**Question:** I want a silicon film under 1 % in-plane tension, with its electrons still spread evenly over the six conduction valleys. On (001) the strain splits the valleys. A (111) film is also stretched equally in its plane and thinned along its normal, so I expect a splitting there too. How do I read it off this plot, and how accurately must the wafer be cut?

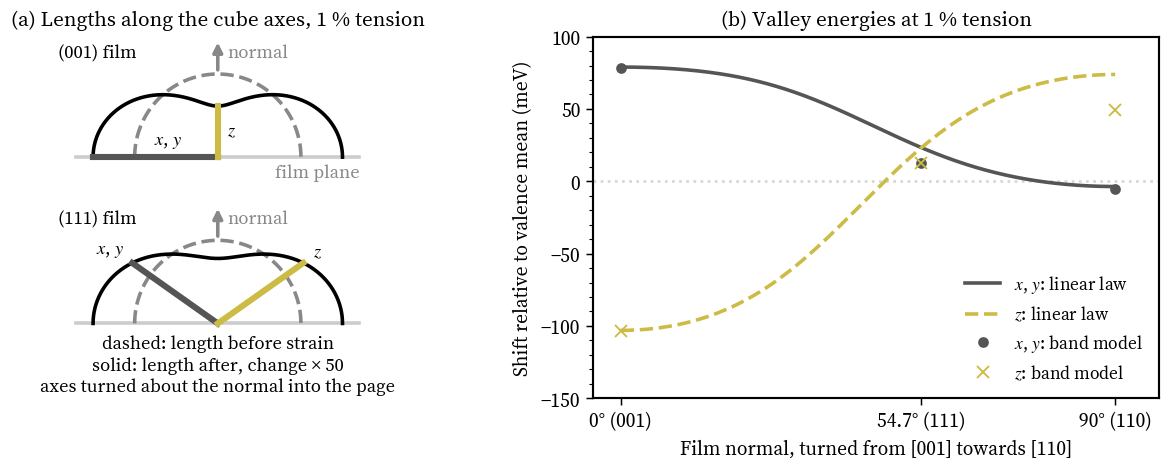

**Answer:** The splitting is the vertical distance between the solid and dashed curves in (b). Follow it from the left edge to the (111) tick: it shrinks to nothing. So choose (111).

The expectation fails because the valleys lie along the cube axes, and what separates them is a difference in stretch *between those axes*. Compare the coloured arms in (a). On (001), one axis takes all the thinning while the others take the stretch. On (111), all three make the same angle with the normal, so they end up equally long.

Now look at the markers, which come from a full band calculation with a model potential, without spin-orbit coupling. At (111) they sit clearly below the crossing of the curves, so the linear law gets the common shift wrong. Yet the cross still lies on the dot. A 120° turn about the normal carries each cube axis into the next and leaves the strained crystal unchanged, so the valleys must stay equal even where the linear law fails. Trust that coincidence, but not its height: the common shift depends on details of the model potential, and even its sign isn't a prediction for real silicon.

For the cutting tolerance, use the angle at which the curves separate:

1. Find 45°, halfway between the 0° and 90° ticks. The curves there are about 50 meV apart.
2. That is $54.7^\circ-45^\circ=9.7^\circ$ from the crossing.
3. The curves are nearly straight in between, so the splitting returns at about $50/9.7\approx5$ meV per degree.

The band calculation gives 4 meV for a 1° miscut, so 5 is a slightly cautious figure.

Whether that matters depends on temperature. With equal masses in all valleys, an upper valley holds $e^{-\Delta/k_BT}$ times as many electrons as a lower one, where $\Delta$ is the splitting. For a 1° error:

- **At 300 K** ($k_BT\approx26$ meV): $e^{-5/26}\approx0.8$. Nearly even, so a 1° tolerance is probably fine.
- **At 30 K** ($k_BT\approx2.6$ meV): $e^{-5/2.6}\approx0.15$. The even spread is gone, so you need a much better cut.

The direction of the error matters too. See which curve is lower on each side of the crossing: tilting one way favours two valleys, tilting the other way favours four.

All this assumes equal tension along both in-plane directions. If the film relaxes more along one of them, the valleys can split even on a perfectly cut wafer.